\section*{Quality factor of a two-integrator loop with finite gain and excess phase}

\textbf{Lecturer:} Two identical integrators with transfer function $H(s)$ form a loop with one inversion, and a feedback path of weight $1/Q_0$ damps the first of them. With input $U$ and outputs $X_1$, $X_2$,
\begin{equation}
X_1 = H\left(U-\frac{X_1}{Q_0}-X_2\right),\qquad X_2 = H X_1 .
\label{loop}
\end{equation}
Substituting the second relation into the first gives $X_1(1+H/Q_0+H^2)=HU$. The natural frequencies therefore satisfy
\begin{equation}
1+\frac{H}{Q_0}+H^2=0 .
\label{char}
\end{equation}
For the ideal integrator $H=\omega_0/s$, multiplication by $s^2$ gives $s^2+s\,\omega_0/Q_0+\omega_0^2=0$. So $Q_0$ is the design quality factor, and I take $Q_0>1/2$, which makes the ideal poles complex.

\textbf{Student:} And the real integrator? You have to say what ``gain'' and ``pole'' mean before you can blame them.

\textbf{Lecturer:} In the gm-C model, every transconductor driving a node has the same parasitic pole, so its transconductance is proportional to $1/(1+s/\omega_p)$. The node has capacitance $C$ and total conductance $g_o$, which includes the output conductance of the damping transconductor. With $\omega_0=g_m/C$ and $A_0=g_m/g_o$,
\begin{equation}
H(s)=\frac{g_m}{(sC+g_o)(1+s/\omega_p)},\qquad
\frac{1}{H}=\left(\frac{s}{\omega_0}+\frac{1}{A_0}\right)\left(1+\frac{s}{\omega_p}\right).
\label{H}
\end{equation}
Here $A_0$ is the dc gain of $H$, without the damping path. Define
\begin{equation}
p=\frac{s}{\omega_0},\qquad a=\frac{1}{A_0},\qquad \varepsilon=\frac{\omega_0}{\omega_p},\qquad y=\frac1H=(p+a)(1+\varepsilon p).
\label{defs}
\end{equation}

\textbf{Student:} Then \eqref{char} is a quartic in $p$. Are you going to approximate it straight away?

\textbf{Lecturer:} No, because it factors through $y$. Multiplying \eqref{char} by $y^2$ gives
\begin{equation}
y^2+\frac{y}{Q_0}+1=0,\qquad y=-\frac{1}{2Q_0}\pm jv,\qquad v=\sqrt{1-\frac{1}{4Q_0^2}} .
\label{y}
\end{equation}
Thus $|y|=1$. Take the upper sign; the lower one gives the complex conjugate poles. Expanding the definition of $y$ leaves a quadratic:
\begin{equation}
\varepsilon p^2+bp+a-y=0,\qquad b=1+a\varepsilon .
\label{quad}
\end{equation}
Its roots are
\begin{equation}
p_\pm=\frac{-b\pm w}{2\varepsilon},\qquad w^2=b^2+4\varepsilon(y-a),\qquad \operatorname{Re}w>0 .
\label{roots}
\end{equation}
This choice of $w$ is possible because $w^2$ has the positive imaginary part $4\varepsilon v$.

\textbf{Student:} Two roots. Which one is the filter's pole?

\textbf{Lecturer:} Multiply the numerator and denominator of $p_+$ by $w+b$:
\begin{equation}
p_+=\frac{w^2-b^2}{2\varepsilon(w+b)}=\frac{2(y-a)}{w+b}.
\label{stable}
\end{equation}
As $a$ and $\varepsilon$ tend to zero, $w$ and $b$ tend to 1 and $p_+$ tends to $y$, the ideal pole. That is the one we follow. Write $p$ for it and rearrange \eqref{quad}:
\begin{equation}
p=y-a-\varepsilon p^2-a\varepsilon p .
\label{fix}
\end{equation}
Since $p-y$ is of first order in $a$ and $\varepsilon$, replacing $p^2$ by $y^2$ changes the right side in second order. The last term is itself of second order. Using $y^2=-1-y/Q_0$,
\begin{equation}
p\simeq y-a-\varepsilon y^2=y+(\varepsilon-a)+\frac{\varepsilon}{Q_0}\,y .
\label{p1}
\end{equation}

\textbf{Student:} The real part has moved, but so has the magnitude. You can't read $Q$ from the real part alone.

\textbf{Lecturer:} Right, so we keep both. A conjugate pole pair belongs to $p^2+p\,|p|/Q+|p|^2$ with $|p|$ the modulus of the pole, so its quality factor is defined by
\begin{equation}
\frac1Q=-\frac{2\operatorname{Re}p}{|p|} .
\label{Qdef}
\end{equation}
A negative $Q$ denotes a growing natural response. From \eqref{p1} and $\operatorname{Re}y=-1/(2Q_0)$,
\begin{equation}
-2\operatorname{Re}p\simeq\frac1{Q_0}+2(a-\varepsilon)+\frac{\varepsilon}{Q_0^2}.
\label{re}
\end{equation}
For the modulus, $|y+d|\simeq1+\operatorname{Re}(y^*d)$ when $|y|=1$ and $d$ is small. With $d=(\varepsilon-a)+\varepsilon y/Q_0$,
\begin{equation}
|p|\simeq1-\frac{\varepsilon-a}{2Q_0}+\frac{\varepsilon}{Q_0}
=1+\frac{a+\varepsilon}{2Q_0}.
\label{mod}
\end{equation}
Dividing \eqref{re} by \eqref{mod} and keeping first order in $a$ and $\varepsilon$,
\begin{align}
\frac1Q&\simeq\frac1{Q_0}+2(a-\varepsilon)+\frac{\varepsilon}{Q_0^2}-\frac{a+\varepsilon}{2Q_0^2}\nonumber\\
&=\frac1{Q_0}+2\left(\frac1{A_0}-\frac{\omega_0}{\omega_p}\right)\left(1-\frac1{4Q_0^2}\right).
\label{full}
\end{align}
If $1/Q_0$ is small as well, the correction in the last bracket contributes in third order. To first order in all three small quantities,
\begin{equation}
\boxed{\;\frac1Q\simeq\frac1{Q_0}+\frac2{A_0}-\frac{2\omega_0}{\omega_p}\;}
\label{result}
\end{equation}

\textbf{Student:} Why does a parasitic pole raise $Q$? It adds a low-pass factor. I would expect more loss.

\textbf{Lecturer:} Look at the phase rather than the magnitude. At $s=j\omega_0$, \eqref{H} gives $1/H=(j+a)(1+j\varepsilon)$, hence
\begin{equation}
\arg H(j\omega_0)=-\frac{\pi}{2}+\arctan\frac1{A_0}-\arctan\frac{\omega_0}{\omega_p}.
\label{phase}
\end{equation}
Finite gain gives a phase lead relative to $-\pi/2$, and the parasitic pole gives a lag, the excess phase. To first order the net lead is $a-\varepsilon$, and \eqref{result} adds twice this lead to $1/Q_0$: one contribution per integrator. A net lag therefore reduces the damping.

\textbf{Student:} Reduced damping is not oscillation. And a first-order formula that gives zero damping can't tell me on which side of the axis the pole lies.

\textbf{Lecturer:} Then we use the unexpanded roots \eqref{roots}. Write $w=r+jq$ with $r>0$. The root $p_-$ has real part $-(b+r)/(2\varepsilon)<0$, so stability requires $r<b$ for $p_+$. The real and imaginary parts of $w^2$ give
\begin{equation}
r^2-q^2=b^2-4\varepsilon\left(a+\frac1{2Q_0}\right),\qquad rq=2\varepsilon v .
\label{parts}
\end{equation}
Eliminating $q$,
\begin{equation}
r^2-\frac{4\varepsilon^2v^2}{r^2}=b^2-4\varepsilon\left(a+\frac1{2Q_0}\right).
\label{mono}
\end{equation}
The left side increases with $r$. So $r<b$ holds exactly when the right side is less than the value of the left side at $r=b$, namely $b^2-4\varepsilon^2v^2/b^2$. Cancelling $b^2$ and dividing by $-4\varepsilon$ reverses the inequality:
\begin{equation}
\text{stable}\iff
\frac1{A_0}+\frac1{2Q_0}>\frac{\varepsilon\left(1-1/(4Q_0^2)\right)}{(1+\varepsilon/A_0)^2}.
\label{stab}
\end{equation}
When the inequality is reversed, the linear model has a growing oscillatory response. To first order in the three small quantities, the boundary is $2\omega_0/\omega_p=1/Q_0+2/A_0$, where the right side of \eqref{result} vanishes.

\textbf{Student:} Let me try numbers. A 100 MHz gm-C filter in 180 nm CMOS, with $A_0=100$ and a parasitic pole at 10 GHz. Surely the pole enhances $Q$ here?

\textbf{Lecturer:} Assume a design value $Q_0=20$ for this model filter, and take the effects separately in \eqref{result}:
\begin{equation}
\frac2{A_0}=0.020,\qquad \frac{2\omega_0}{\omega_p}=0.020.
\label{numbers}
\end{equation}
Finite gain alone would give $Q=14.3$. The parasitic pole alone would give $Q=33.3$. Together their first-order terms cancel, because $A_0=\omega_p/\omega_0$, and \eqref{result} returns $Q=Q_0$. By \eqref{phase}, a lead of 0.573 degrees offsets an equal lag in each integrator.

\textbf{Student:} That zero again. What if the second-order terms push the pole across the axis for a larger $Q_0$?

\textbf{Lecturer:} They can't. With $\varepsilon=a$, the right side of \eqref{stab} is less than $\varepsilon=1/A_0$, while the left side is greater than $1/A_0$. The loop is stable for every $Q_0>1/2$. For the assumed $Q_0$, inserting \eqref{stable} into \eqref{Qdef} without expansion gives $Q=20.006$.

\textbf{Student:} So where is the oscillation you promised?

\textbf{Lecturer:} Keep $\omega_0$, $A_0$ and $Q_0$, and lower the parasitic pole. The two sides of \eqref{stab} first become equal at
\begin{equation}
\frac{\omega_p}{2\pi}=2.85\ \text{GHz}.
\label{onset}
\end{equation}
Just below this frequency the excess phase outweighs both the designed damping and the loss from finite gain, and the model filter oscillates. At the original parasitic pole it remains stable, with its $Q$ error cancelled to first order.

The unexpanded root \eqref{stable} and the first-order formula \eqref{result} give nearly the same $1/Q$ when plotted against the parasitic pole frequency, with $\omega_0/2\pi=100$ MHz, $A_0=100$ and $Q_0=20$ held fixed. As the pole is lowered, both curves fall through the design value $1/Q_0$ near 10 GHz and through zero near 2.85 GHz, where the oscillation sets in.

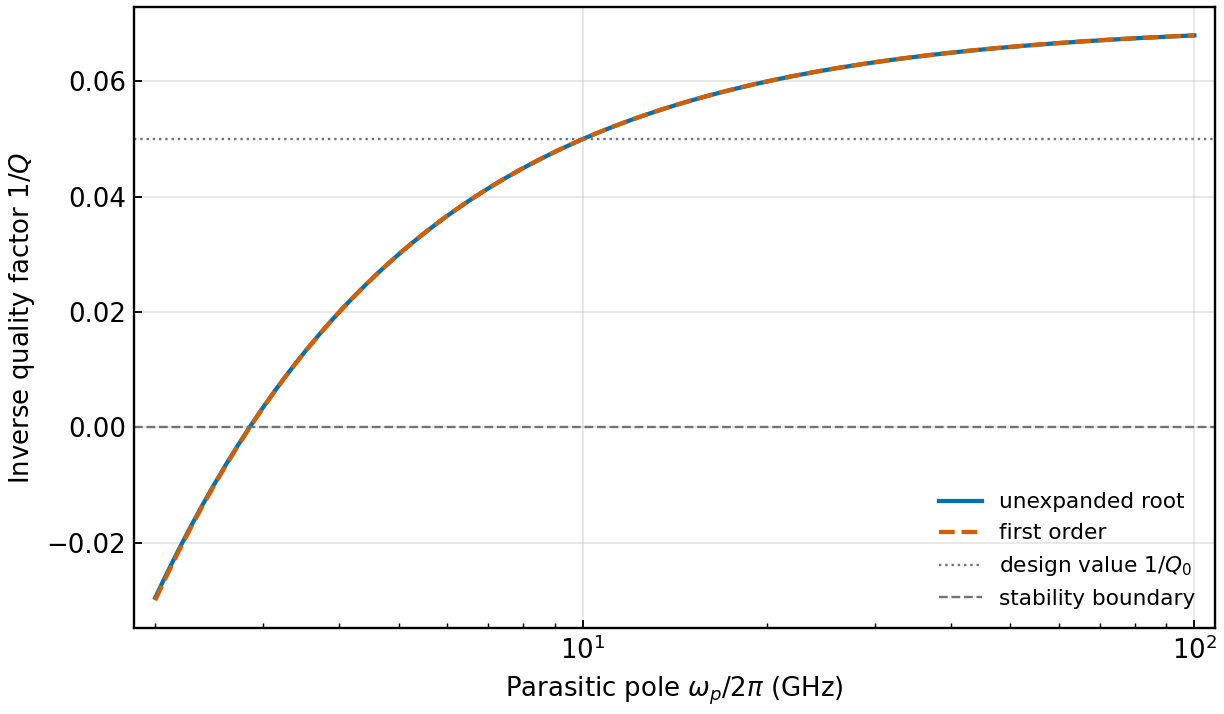

